# Reduction constant of BaTiO₃ from partition functions

## Question

I want to calculate the mass-action constant for the reduction of barium titanate,

$$\mathrm{O_O^{\times} \;\rightleftharpoons\; V_O^{\bullet\bullet} + 2e' + \tfrac12 O_2(g)},\qquad K_{\rm red}=[\mathrm{V_O^{\bullet\bullet}}]\,n^2\,p_{\mathrm{O_2}}^{1/2},$$

starting from partition functions. Brackets and $n$ are numbers per volume, and the pressure is in Pa. The crystal is undoped and in equilibrium with oxygen at $T$ = 1273 K and $p_{\mathrm{O_2}}$ = 10⁻⁵ Pa.

**Crystal data**

- Tetragonal cell: $a$ = 3.994 Å and $c$ = 4.034 Å (compiled values for 300 K, listed by Wikipedia). My model keeps this cell at the working temperature, with one formula unit per cell and three equivalent oxygen sites.
- Assumed density-of-states mass of the conduction band: $m^*$ = 4 $m_e$, with a parabolic band and twofold spin degeneracy.
- Assumed reaction energy: $\Delta E_0$ = 5.5 eV, independent of temperature.
- Assumed vibration of an oxygen ion on its site: three oscillators of quantum $\hbar\omega_{\rm O}$ = 50 meV. They vanish with the ion, and all other lattice modes stay unchanged.

**Gas data**

- Mass of an oxygen atom: $m_{\rm O}$ = 15.999 amu.
- Assumed parameters of the model molecule: bond length $r$ = 1.2 Å, vibrational quantum $\hbar\omega_g$ = 0.2 eV, electronic degeneracy $g$ = 3. The molecule is a rigid rotor plus a harmonic oscillator, and its nuclei carry no spin.

Questions:

1. What is the formula for $K_{\rm red}$, and what is its value?
2. What are $n$ and $[\mathrm{V_O^{\bullet\bullet}}]$ if holes and all other charged defects are left out?
3. What activation energy does $K_{\rm red}$ have at this temperature, given that its prefactor also depends on $T$?

## Answer

The plan is to write the Gibbs energy of crystal plus gas as a function of the number of vacancies, and to set its derivative to zero.

### Energy convention

$\Delta E_0$ is the energy needed to remove one oxygen ion, leave two electrons at the conduction-band edge, and form half a molecule at rest, without rotation and in its vibrational ground state. Zero-point energies are included in $\Delta E_0$. Every partition function below therefore counts energy from the corresponding ground level.

### The gas

For $N$ independent molecules in a volume $V_g$, the partition function is $z^N/N!$, with

$$z=\frac{V_g}{\lambda^3}\,g\,z_{\rm rot}z_{\rm vib},\qquad \lambda=\frac{h}{\sqrt{2\pi(2m_{\rm O})kT}} .$$

Exchange symmetry of the two identical nuclei admits every second rotational quantum number $J$. For $T\gg\theta$ the sum over levels becomes half of the classical integral:

$$z_{\rm rot}=\frac{T}{2\theta},\qquad \theta=\frac{\hbar^2}{m_{\rm O}r^2k}.$$

Here the moment of inertia is $m_{\rm O}r^2/2$. The geometric series over vibrational levels gives

$$z_{\rm vib}=\frac{1}{1-e^{-\hbar\omega_g/kT}} .$$

With Stirling's formula, $\mu=-kT\,\partial\ln(z^N/N!)/\partial N=-kT\ln(z/N)$. The ideal-gas law $V_g/N=kT/p$ turns this into

$$\mu_{\mathrm{O_2}}=kT\ln\frac{p_{\mathrm{O_2}}}{p_Q},\qquad p_Q=\frac{kT}{\lambda^3}\,g\,z_{\rm rot}z_{\rm vib}.$$

The quantity $p_Q$ is a pressure that depends on temperature and on the molecule.

### The crystal

Let the crystal have fixed volume $\Omega$ and $N_s=N_{\rm O}\Omega$ oxygen sites. Removing $\xi$ ions creates $N_V=\xi$ vacancies and $N_e=N_0+2\xi$ band electrons. The constant $N_0$ stands for electrons from fixed ionised donors and is zero in this problem. Three factors depend on $\xi$.

- **Arrangement of vacancies.** Without interaction between them, and with one internal state each, there are $N_s!/[N_V!(N_s-N_V)!]$ arrangements.
- **Lost vibrations.** Each removed ion takes away three oscillator partition functions, so each vacancy contributes
$$f_v=\left(1-e^{-\hbar\omega_{\rm O}/kT}\right)^3 .$$
- **Band electrons.** A nondegenerate electron gas contributes $(N_c\Omega)^{N_e}/N_e!$, where the momentum integral with two spin states gives
$$N_c=2\left(\frac{2\pi m^*kT}{h^2}\right)^{3/2}.$$

### Minimising the Gibbs energy

The gas gains $\xi/2$ molecules at fixed pressure. Up to a constant,

$$G(\xi)=\xi\,\Delta E_0-kT\left[\ln\frac{N_s!}{N_V!(N_s-N_V)!}+N_V\ln f_v+\ln\frac{(N_c\Omega)^{N_e}}{N_e!}\right]+\frac{\xi}{2}\,kT\ln\frac{p_{\mathrm{O_2}}}{p_Q}.$$

Stirling's formula gives the derivative, with $n=N_e/\Omega$:

$$\frac{dG}{d\xi}=\Delta E_0+kT\left[\ln\frac{N_V}{N_s-N_V}-\ln f_v+2\ln\frac{n}{N_c}+\frac12\ln\frac{p_{\mathrm{O_2}}}{p_Q}\right].$$

The second derivative is $kT\,[1/N_V+1/(N_s-N_V)+4/N_e]$. It is positive, so the zero of the first derivative is a minimum. Setting $dG/d\xi=0$ and using $N_V\ll N_s$ gives

$$\boxed{K_{\rm red}(T)=[\mathrm{V_O^{\bullet\bullet}}]\,n^2p_{\mathrm{O_2}}^{1/2}=N_{\rm O}\,N_c^2\,f_v\,p_Q^{1/2}\,e^{-\Delta E_0/kT}}$$

The number $N_0$ has dropped out. Fixed donors thus change $n$ and $[\mathrm{V_O^{\bullet\bullet}}]$ but leave their product $[\mathrm{V_O^{\bullet\bullet}}]n^2$ unchanged at given $T$ and $p_{\mathrm{O_2}}$.

### 1. Value of the constant

The site density is $N_{\rm O}=3/(a^2c)$. The inputs give:

| Quantity | Value | Unit |
|---|---:|---|
| $kT$ | 0.1097 | eV |
| $N_{\rm O}$ | 4.66 × 10²² | cm⁻³ |
| $N_c$ | 1.75 × 10²¹ | cm⁻³ |
| $f_v$ | 0.0491 | 1 |
| $\lambda$ | 8.65 | pm |
| $\theta$ | 2.11 | K |
| $z_{\rm rot}$ | 302 | 1 |
| $z_{\rm vib}$ | 1.19 | 1 |
| $p_Q$ | 2.94 × 10¹⁶ | Pa |
| $\Delta E_0/kT$ | 50.14 | 1 |

The prefactor is

$K_0=N_{\rm O}N_c^2f_vp_Q^{1/2}$ = (4.66 × 10²² cm⁻³) × (1.75 × 10²¹ cm⁻³)² × (0.0491) × (2.94 × 10¹⁶ Pa)^(1/2) = 1.21 × 10⁷² cm⁻⁹ Pa^(1/2).

Multiplication by the Boltzmann factor, 1.68 × 10⁻²², gives

**$K_{\rm red}$ = 2.03 × 10⁵⁰ cm⁻⁹ Pa^(1/2).**

The number depends on the pressure unit. With $p_{\mathrm{O_2}}$ in atm, the same constant is 6.37 × 10⁴⁷ cm⁻⁹ atm^(1/2).

### 2. Carrier and vacancy concentrations

With the stated defects, charge neutrality reads $n=2[\mathrm{V_O^{\bullet\bullet}}]$. Substitution into the mass-action law gives $n^3/2=K_{\rm red}\,p_{\mathrm{O_2}}^{-1/2}$, hence

$$n=(2K_{\rm red})^{1/3}\,p_{\mathrm{O_2}}^{-1/6}.$$

The units are (cm⁻⁹ Pa^(1/2))^(1/3) × Pa^(−1/6) = cm⁻³, as required. The results are

**$n$ = 5.04 × 10¹⁷ cm⁻³ and $[\mathrm{V_O^{\bullet\bullet}}]$ = 2.52 × 10¹⁷ cm⁻³.**

Raising the oxygen pressure by a factor $2^6$ at fixed temperature halves both concentrations.

Two premises can now be checked:

- **Dilute vacancies.** The occupied fraction of sites is $[\mathrm{V_O^{\bullet\bullet}}]/N_{\rm O}$ = 5.41 × 10⁻⁶, which is small compared with one.
- **Nondegenerate band.** The ratio $n/N_c$ = 2.87 × 10⁻⁴ is also small compared with one. It puts the Fermi level 0.895 eV below the band edge. At that level the Fermi–Dirac integral gives a density lower than the Boltzmann value by the fraction 1.0 × 10⁻⁴.

### 3. Activation energy

The explicit powers of temperature in the prefactor are $T^3$ from $N_c^2$ and $T^{7/4}$ from $p_Q^{1/2}$. The second power arises because $kT$, $\lambda^{-3}$ and $z_{\rm rot}$ together scale as $T^{7/2}$. The vibrational factors $f_v$ and $z_{\rm vib}^{1/2}$ add their own temperature dependence.

Define the activation energy by the local slope of an Arrhenius plot:

$$\Delta H=-\frac{d\ln K_{\rm red}}{d(1/kT)}=kT^2\,\frac{d\ln K_{\rm red}}{dT}.$$

Differentiating the boxed formula at fixed $N_{\rm O}$ gives

$$\Delta H=\Delta E_0+\frac{19}{4}kT+\frac12\,\frac{\hbar\omega_g}{e^{\hbar\omega_g/kT}-1}-\frac{3\hbar\omega_{\rm O}}{e^{\hbar\omega_{\rm O}/kT}-1}.$$

In numbers:

$\Delta H$ = 5.5 eV + 0.521 eV + 0.019 eV − 0.260 eV = **5.781 eV**.

The last term is the thermal energy of the three lost oscillators, and it offsets part of the contribution from the explicit powers. The prefactor therefore behaves locally as $T^s$ with $s=(\Delta H-\Delta E_0)/kT$ = 2.56, compared with the exponent 19/4 from the explicit powers.

The activation energy $\Delta H$ is plotted against temperature for fixed $\Delta E_0$ = 5.5 eV, $\hbar\omega_{\rm O}$ = 50 meV and $\hbar\omega_g$ = 0.2 eV, together with the sum $\Delta E_0+\frac{19}{4}kT$ that keeps only the explicit powers. Both curves rise above $\Delta E_0$ on heating, but the full $\Delta H$ rises more slowly, so the gap between them widens.

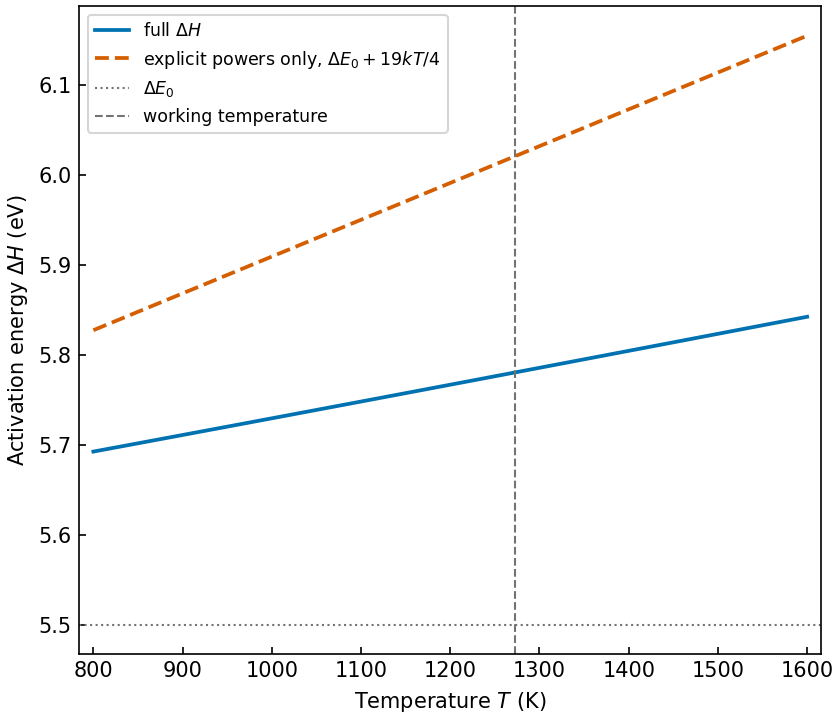

In the limit $kT\gg\hbar\omega_{\rm O}$, the factor $f_v$ tends to $(\hbar\omega_{\rm O}/kT)^3$, which cancels the $T^3$ from $N_c^2$.

Since $n\propto K_{\rm red}^{1/3}$ at fixed oxygen pressure, an Arrhenius plot of $n$ has the local activation energy $\Delta H/3$ = **1.93 eV**.

These concentrations and energies belong to the model with the assumed parameters listed in the question.